Dear colleague,

The coefficient that turns an LS level of C I 2p3p into a jj level contains a 9j symbol, and that symbol rests on a premise you can break with a magnetic pulse: between the two coupling schemes, no angular momentum has been turned relative to the others. Below I show where this premise enters the generating function, what replaces it when the total spin turns by an angle $\theta$, and what this does to the level $^3P_1$.

**Conventions**

Angular momenta are in units of $\hbar$, with Condon–Shortley phases. Electron 1 is 2p and electron 2 is 3p. Their radial functions are orthonormal and the same in both schemes, so the exchange part of the overlap of two antisymmetrised kets vanishes, and

$$w=\langle (l_1s_1)j_1,(l_2s_2)j_2;JM|(l_1l_2)L,(s_1s_2)S;JM\rangle$$
$$=\sqrt{(2j_1+1)(2j_2+1)(2L+1)(2S+1)}\begin{Bmatrix} l_1&s_1&j_1\\ l_2&s_2&j_2\\ L&S&J\end{Bmatrix}.$$

I write $j_{rc}$ for the entry in row $r$ and column $c$. The 9j symbol is the sum over all projections $m_{rc}$ of six 3j symbols, one per row and one per column. Draw each 3j symbol as a vertex and each $j_{rc}$ as an edge joining row vertex $r$ to column vertex $c$. The graph is $K_{3,3}$.

**Where the premise enters**

Give each edge two complex variables $p,q$ and the functions

$$\phi_{jm}=\frac{p^{\,j+m}q^{\,j-m}}{\sqrt{(j+m)!\,(j-m)!}},$$

which are orthonormal under the measure $\pi^{-2}e^{-|p|^2-|q|^2}d^2p\,d^2q$. Let $[b,c]=p_bq_c-q_bp_c$. For a triad with sum $\sigma=j_1+j_2+j_3$ and $k_i=\sigma-2j_i$, the invariant form of the 3j symbol is

$$\frac{[2,3]^{k_1}[3,1]^{k_2}[1,2]^{k_3}}{k_1!\,k_2!\,k_3!}=\frac{1}{\Delta}\sum_{m}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\phi_{j_1m_1}\phi_{j_2m_2}\phi_{j_3m_3},$$

$$\Delta=\sqrt{\frac{k_1!\,k_2!\,k_3!}{(\sigma+1)!}}.$$

Summing over all $k_i$ gives an exponential of $[2,3]+[3,1]+[1,2]$. Use $p,q$ in the row triads and their conjugates $\bar p,\bar q$ in the column triads. Integration over an edge then produces

$$\int \phi_{jm}\,\overline{\phi_{jm'}}\,d\mu=\delta_{mm'} .$$

This Kronecker delta is the premise. It says that the state leaving one triad arrives at the other unturned.

To drop it on the edge $S$, insert the weight $e^{-i\theta m}$ there. Let $x_{rc}$ mark the edges, so that $x_{rc}^{2j_{rc}}$ accompanies $j_{rc}$. In the row triads, multiply each $p$ and $q$ by its $x$, except on the edge $S$, where $p$ is multiplied by $a=xe^{-i\theta/2}$ and $q$ by $b=xe^{i\theta/2}$. Since $\phi_{jm}$ has $j+m$ factors $p$ and $j-m$ factors $q$, this is the required weight.

**The Gaussian integral**

Let

$$K=\begin{pmatrix}0&1&-1\\-1&0&1\\1&-1&0\end{pmatrix},\qquad R=1\otimes K,\qquad C=K\otimes 1,$$

with edges ordered row by row. Let $X_a$ and $X_b$ be the diagonal matrices of edge variables with $a$ and $b$ on the edge $S$. As formal power series, integration over $p$ and then over $q$ gives

$$\int e^{\,p^TX_aRX_bq+\bar p^TC\bar q}\,d\mu=\frac{1}{D(a,b)},\qquad D(a,b)=\det(1+X_bRX_aC).$$

First take $a=b=x$, the unturned case. Then

$$D(x,x)=\det\begin{pmatrix}C&1\\-1&XRX\end{pmatrix}.$$

This matrix is antisymmetric, so its determinant is the square of its Pfaffian. I call the Pfaffian $G$, with the sign that makes $G=1$ at $X=0$. A Pfaffian sums over perfect matchings, here of the 18 edge ends. The two ends of one edge may be matched with each other, or two ends may be matched at a common vertex. Each vertex has three ends, so either none or two of them are matched there. The edges used thus form disjoint cycles. A cycle in $K_{3,3}$ needs at least four of the six vertices, so two disjoint cycles do not fit. What remains is 1, nine four-cycles and six six-cycles.

The signs follow from $M=XRXC$, which has zero trace:

$$G=\exp\left(\tfrac12\mathrm{tr}\ln(1+M)\right)=1-\tfrac14\mathrm{tr}M^2+\tfrac16\mathrm{tr}M^3+\dots$$

Each four-cycle appears four times in $\mathrm{tr}M^2$, with sign $+1$. Each six-cycle appears six times in $\mathrm{tr}M^3$. It skips three edges $(r,\pi(r))$, where $\pi$ is a permutation, and its sign is $\mathrm{sgn}\,\pi$. Hence

$$G=1-\sum_{r,c}\;\prod_{r'\ne r,\,c'\ne c}x_{r'c'}+\sum_\pi \mathrm{sgn}\,\pi\prod_{c\ne\pi(r)}x_{rc},$$

and the generating function is

$$\sum_{\{j\}}\frac{1}{\prod\Delta}\begin{Bmatrix}j_{11}&j_{12}&j_{13}\\j_{21}&j_{22}&j_{23}\\j_{31}&j_{32}&j_{33}\end{Bmatrix}\prod_{r,c}x_{rc}^{2j_{rc}}=G^{-2}.$$

**The sixfold sum**

Let $f_{rc}$ count the four-cycle that avoids row $r$ and column $c$, and let $g_\pi$ count the six-cycle that skips $\pi$. Expanding $G^{-2}$ gives

$$\begin{Bmatrix}j_{11}&j_{12}&j_{13}\\j_{21}&j_{22}&j_{23}\\j_{31}&j_{32}&j_{33}\end{Bmatrix}=\prod\Delta\sum_{g}(-1)^{E}\frac{(n+1)!}{\prod f_{rc}!\,\prod g_\pi!},$$

where $n$ is the sum of all 15 counts and $E$ is the sum of $g_\pi$ over even $\pi$. The nine conditions, that $2j_{rc}$ cycles pass through edge $(r,c)$, fix the nine $f_{rc}$. Let $\rho_r$ and $\kappa_c$ be the sums of the $j$ in row $r$ and column $c$, $\Lambda$ the sum of all nine, $\Gamma=\sum_\pi g_\pi$, and $P_{rc}$ the sum of $g_\pi$ over $\pi(r)=c$. At row vertex $r$, the cycles that pass without using edge $(r,c)$ number

$$\rho_r-2j_{rc}=\sum_{r'\ne r}f_{r'c}+P_{rc}.$$

Summing over $r$ gives $\sum_r f_{rc}=\tfrac12(\Lambda-\Gamma)-\kappa_c$, and therefore

$$f_{rc}=\tfrac12(\Lambda-\Gamma)-\rho_r-\kappa_c+2j_{rc}+P_{rc},\qquad n=\tfrac12(\Lambda-\Gamma).$$

The six $g_\pi$ remain as summation variables, restricted to values for which every $f_{rc}$ is a non-negative integer.

**The turned spin**

Now let $a\ne b$. The variable $a$ enters $D$ through a matrix of rank one, so $D$ is linear in $a$, up to a constant, and likewise in $b$. Transposition, with $R^T=-R$ and $C^T=-C$, shows that $D(a,b)=D(b,a)$. A cycle uses an edge at most once, so $G=A+xB$, with $A$ and $B$ free of the variable $x$ of edge $S$. From $D(x,x)=(A+xB)^2$ and the symmetry it follows that

$$D(a,b)=(A+aB)(A+bB).$$

Expand the two inverse factors with powers $u$ and $v$. The coefficient of $x^{2S}$ is

$$\frac{1}{A^2}\left(-\frac BA\right)^{2S}\sum_{u+v=2S}e^{-i\theta(u-v)/2}
=\frac{1}{A^2}\left(-\frac BA\right)^{2S}\sum_{m=-S}^{S}e^{-i\theta m}.$$

At $\theta=0$ the last sum is $2S+1$. Turning the edge therefore multiplies the whole 9j symbol, and every term of its sixfold sum, by

$$\eta_S(\theta)=\frac{1}{2S+1}\sum_{m=-S}^{S}e^{-i\theta m}.$$

The linear term cancels between $m$ and $-m$. The mean of $m^2$ is $S(S+1)/3$, so the first correction is quadratic:

$$\eta_S(\theta)=1-\frac{S(S+1)}{6}\,\theta^2+O(\theta^4).$$

In terms of states, this is the overlap averaged over $M$:

$$\frac{1}{2J+1}\sum_M\langle jj;JM|e^{-i\theta S_z}|LS;JM\rangle=w\,\eta_S(\theta).$$

Rewriting the Clebsch–Gordan coefficients as 3j symbols can replace $m$ by $-m$ on the edge $S$, which leaves $\eta_S$ unchanged because it is even in $\theta$. A singlet has $\eta_0=1$ and no correction. A triplet has

$$\eta_1=\frac{1+2\cos\theta}{3}=1-\frac{\theta^2}{3}+O(\theta^4).$$

**The unturned symbol for 2p3p**

Take $^3P_1$ and the jj level $(\tfrac32,\tfrac12)_1$, with $j_1=\tfrac32$ for 2p. The symbol is

$$\begin{Bmatrix}1&\tfrac12&\tfrac32\\1&\tfrac12&\tfrac12\\1&1&1\end{Bmatrix}.$$

Here $\Lambda=8$, so $\Gamma$ is even. For $\Gamma=0$,

$$f=\begin{pmatrix}0&0&1\\1&1&0\\0&1&0\end{pmatrix},\qquad n=4,$$

and the term is $+5!$. For $\Gamma=2$, each entry of this matrix changes by $P_{rc}-1$. The five zeros then demand $P_{rc}\ge1$ at their positions. The rows and columns of $P$ each sum to 2, which forces

$$P=\begin{pmatrix}1&1&0\\0&1&1\\1&0&1\end{pmatrix}.$$

This is one copy each of the identity and the cyclic permutation $1\to2\to3\to1$. Both are even, so $E=2$. One four-cycle is left, $n=3$, and the term is $+4!$. For $\Gamma\ge4$ the sum of the $f_{rc}$, which is $(\Lambda-3\Gamma)/2$, is negative, so no term exists.

The two terms add to 144, and the six triangle factors multiply to $1/(12\cdot6\cdot4!)$. The 9j symbol is $1/12$, and with the square-root prefactor $w=1/\sqrt2$, or 0.707. Without a turn, $^3P_1$ thus has a weight of one half in this jj level.

**A pulse that turns the spin**

As a model, start from an unpolarised $^3P_1$ level, apply a rectangular magnetic pulse along $z$, and then project on the jj level. During the pulse the Hamiltonian is taken to be

$$H=\mu_BB(L_z+2S_z),$$

with spin $g$-factor 2 and no other term. After a time $t$ the evolution is

$$U=e^{-i\theta J_z}e^{-i\theta S_z},\qquad \theta=\frac{\mu_BBt}{\hbar}.$$

The first factor turns the whole atom. If your analyser turns with it, it drops out of the amplitude. The second factor turns the spin relative to the orbital motion, and this is the turn on the edge $S$.

You may read populations instead of amplitudes. The operator $e^{-i\theta S_z}$ preserves $L$, $S$ and $M$, and the jj ket with $J=1$ overlaps with the $J=1$ part of the turned $^3P$ ket. The amplitude for given $M$ is therefore $w\,a_M$, apart from a phase, with

$$a_M=\langle{}^3P_1M|e^{-i\theta S_z}|{}^3P_1M\rangle,\qquad a_{\pm1}=\frac{1+e^{\mp i\theta}}{2},\qquad a_0=\cos\theta.$$

The mean of the $a_M$ is $\eta_1$, as it must be. The population, averaged over the initial $M$ and summed over the final one, is

$$w^2\,\frac{1+\cos\theta+\cos^2\theta}{3}=w^2\left(1-\frac{\theta^2}{2}+O(\theta^4)\right).$$

Its first correction is smaller than the $-2\theta^2/3$ obtained by squaring $\eta_1$, because the phases of $a_{\pm1}$ reduce the mean amplitude but not the population. The lost part sits in $^3P_0$ and $^3P_2$, since $U$ preserves the norm and stays within $^3P$.

**How large it is**

I use an assumed field of 0.1 T and three assumed pulse lengths. The losses are relative to the unturned amplitude $w$ and the unturned population $w^2$.

| Pulse (ps) | $\theta$ (rad) | Amplitude loss, $\theta^2/3$ (%) | Amplitude loss, full (%) | Population loss, $\theta^2/2$ (%) | Population loss, full (%) |
|---:|---:|---:|---:|---:|---:|
| 20 | 0.176 | 1.03 | 1.03 | 1.55 | 1.53 |
| 50 | 0.440 | 6.44 | 6.34 | 9.67 | 9.21 |
| 100 | 0.879 | 25.8 | 24.2 | 38.7 | 31.9 |

For the middle pulse the first correction lowers the mean amplitude by 6.44 % and the population by 9.67 %. The population in $(\tfrac32,\tfrac12)_1$ falls from one half to 0.454. These are values of the pulse model. Carbon enters through the quantum numbers of 2p3p.

The quadratic estimates rise above the full losses as the pulse lengthens, and the gap opens faster for the population than for the amplitude. The curves show both losses against pulse length in the field of 0.1 T, relative to the unturned values $w$ and $w^2$.

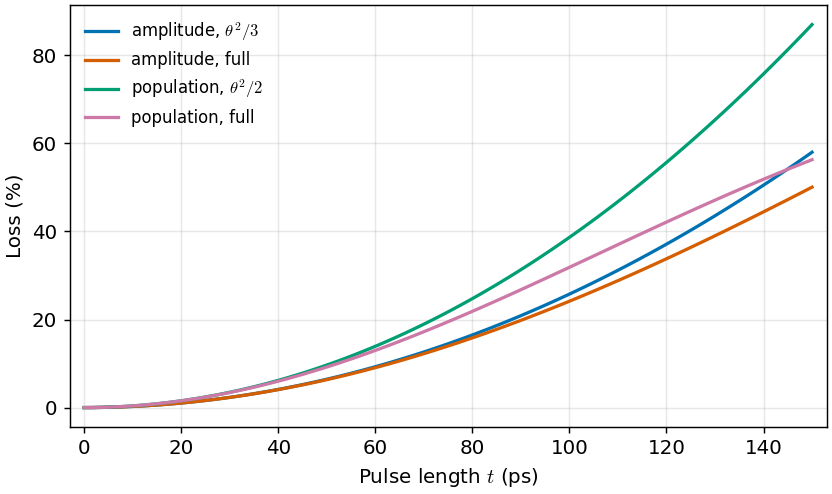

The quadratic estimates are upper bounds on the losses. From $1-\cos\theta\le\theta^2/2$ and $\sin^2\theta\le\theta^2$,

$$1-\eta_1=\tfrac23(1-\cos\theta)\le\frac{\theta^2}{3},$$
$$1-\frac{1+\cos\theta+\cos^2\theta}{3}=\frac{(1-\cos\theta)+\sin^2\theta}{3}\le\frac{\theta^2}{2}.$$

This gives a design rule. To keep the loss of mean triplet amplitude below a fraction $\delta$, it suffices that

$$t\le\frac{\hbar\sqrt{3\delta}}{\mu_BB}.$$

For a tolerance of 1 % in the same field, the pulse may last 19.7 ps. For the population the same argument replaces $\sqrt{3\delta}$ by $\sqrt{2\delta}$, and the limit becomes 16.1 ps.